## Worked problem: the velocity ceiling of a Kane band

**Statement.** Model the conduction electrons of 3C-SiC by the isotropic Kane band

$$E(1+aE)=\frac{\hbar^2k^2}{2m},\qquad E\ge 0,$$

with energy $E$ and wave vector $\mathbf k$ measured from the band minimum. Assume an averaged mass $m$ = 0.32 $m_e$ and a nonparabolicity $a$ = 0.4 eV⁻¹; all results belong to this model. Take the dispersion to hold for every $\mathbf k$. The electrons move semiclassically and stay in this band, and collisions change their wave vectors without displacing them.

(a) Find the group velocity and its upper limit.

(b) Show that this limit bounds the drift velocity for any field and scattering mechanism. Sharpen the bound for a mean energy of 0.2 eV.

(c) An electron starts at $k=0$ and moves without collisions in a uniform field $F$ = 100 kV/cm. Find the energy, time and distance at which it reaches the fraction $\eta$ = 0.8 of the limit.

**Solution.**

(a) Differentiating the dispersion gives $(1+2aE)\,dE/dk=\hbar^2k/m$. The group velocity $\mathbf v=\hbar^{-1}\nabla_{\mathbf k}E$ is therefore parallel to $\mathbf k$, with magnitude

$$v=\frac{\hbar k}{mu},\qquad u\equiv1+2aE.$$

Define $v_\infty=(2ma)^{-1/2}$ and $x=\hbar k/(mv_\infty)$. Then $u^2=1+4aE(1+aE)=1+x^2$, so

$$v=v_\infty\frac{x}{\sqrt{1+x^2}}=v_\infty\sqrt{1-\frac{1}{u^2}}.\tag{1}$$

For $E>0$,

$$\frac{dv}{dE}=\frac{2a\,v_\infty}{u^2\sqrt{u^2-1}}>0.\tag{2}$$

The speed thus rises monotonically from zero and tends to $v_\infty$ as $E\to\infty$. In SI units $m$ = 2.92 × 10⁻³¹ kg and $a$ = 2.50 × 10¹⁸ J⁻¹, so $2ma$ = 1.46 × 10⁻¹² s²/m² and

$v_\infty$ = 8.29 × 10⁵ m/s = 8.29 × 10⁷ cm/s.

(b) The drift velocity is the mean group velocity,

$$\mathbf v_d=\langle\mathbf v\rangle=\frac{\int\mathbf v\,f\,d^3k}{\int f\,d^3k},$$

where the distribution $f(\mathbf k)\ge0$ has a finite, nonzero integral. The triangle inequality and Eq. (1) give

$$|\mathbf v_d|\le\langle v\rangle<v_\infty.$$

Field and scattering enter through $f$, which was arbitrary. The bound therefore holds in a steady state and at each instant of a transient.

The slope in Eq. (2) decreases with energy, so $v(E)$ is concave. For a finite mean energy, Jensen's inequality gives $\langle v\rangle\le v(\langle E\rangle)$, and hence

$$|\mathbf v_d|\le v_\infty\sqrt{1-\frac{1}{(1+2a\langle E\rangle)^2}}.$$

At $\langle E\rangle$ = 0.2 eV we have $1+2a\langle E\rangle$ = 1.16. The drift velocity cannot exceed 0.507 $v_\infty$, or 4.20 × 10⁷ cm/s.

(c) Setting $v=\eta v_\infty$ in Eq. (1) gives $u=(1-\eta^2)^{-1/2}$ = 1.67 and $x=\eta u$ = 1.33. The energy is

$E=(u-1)/(2a)$ = 0.833 eV.

With $e$ the elementary charge, the force has magnitude $eF$ = 1.60 × 10⁻¹² N and points against the field. The equation of motion gives $\hbar k=eFt$. The required crystal momentum is $\hbar k=xmv_\infty$ = 3.22 × 10⁻²⁵ kg m/s, so

$t=xmv_\infty/(eF)$ = 201 fs.

The work done over the distance $L$ equals the energy gained, so

$L=E/(eF)$ = 83.3 nm.

At the same time $t$, an electron in a parabolic band of the same mass would have the speed $eFt/m=xv_\infty$ = 1.11 × 10⁸ cm/s, above the ceiling. In the Kane band $x$ grows linearly with time, and by Eq. (1) the collisionless electron comes arbitrarily close to $v_\infty$. The ceiling is therefore the least upper bound on the drift velocity under the stated premises.

The plot below shows the speed of Eq. (1) against energy for $m$ = 0.32 $m_e$ and $a$ = 0.4 eV⁻¹, together with the speed $\sqrt{2E/m}$ in a parabolic band at the same energy. The two agree near the band minimum, but the parabolic speed crosses $v_\infty$ at $E=1/(4a)$ = 0.625 eV, while the Kane speed reaches only 0.8 $v_\infty$ at 0.833 eV and approaches the ceiling from below. Read at the mean energy, the Kane curve is also the sharpened drift bound of part (b), 0.507 $v_\infty$ at 0.2 eV.

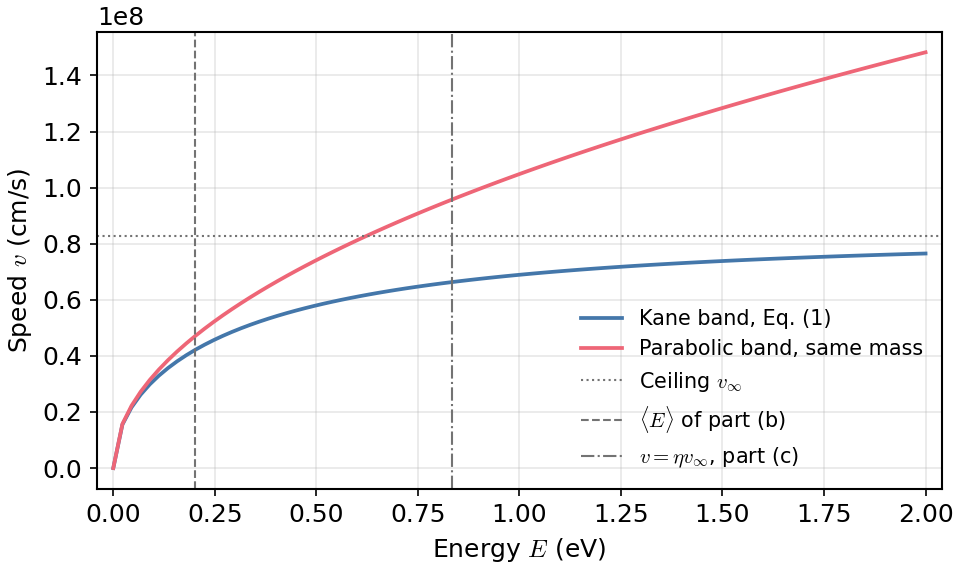

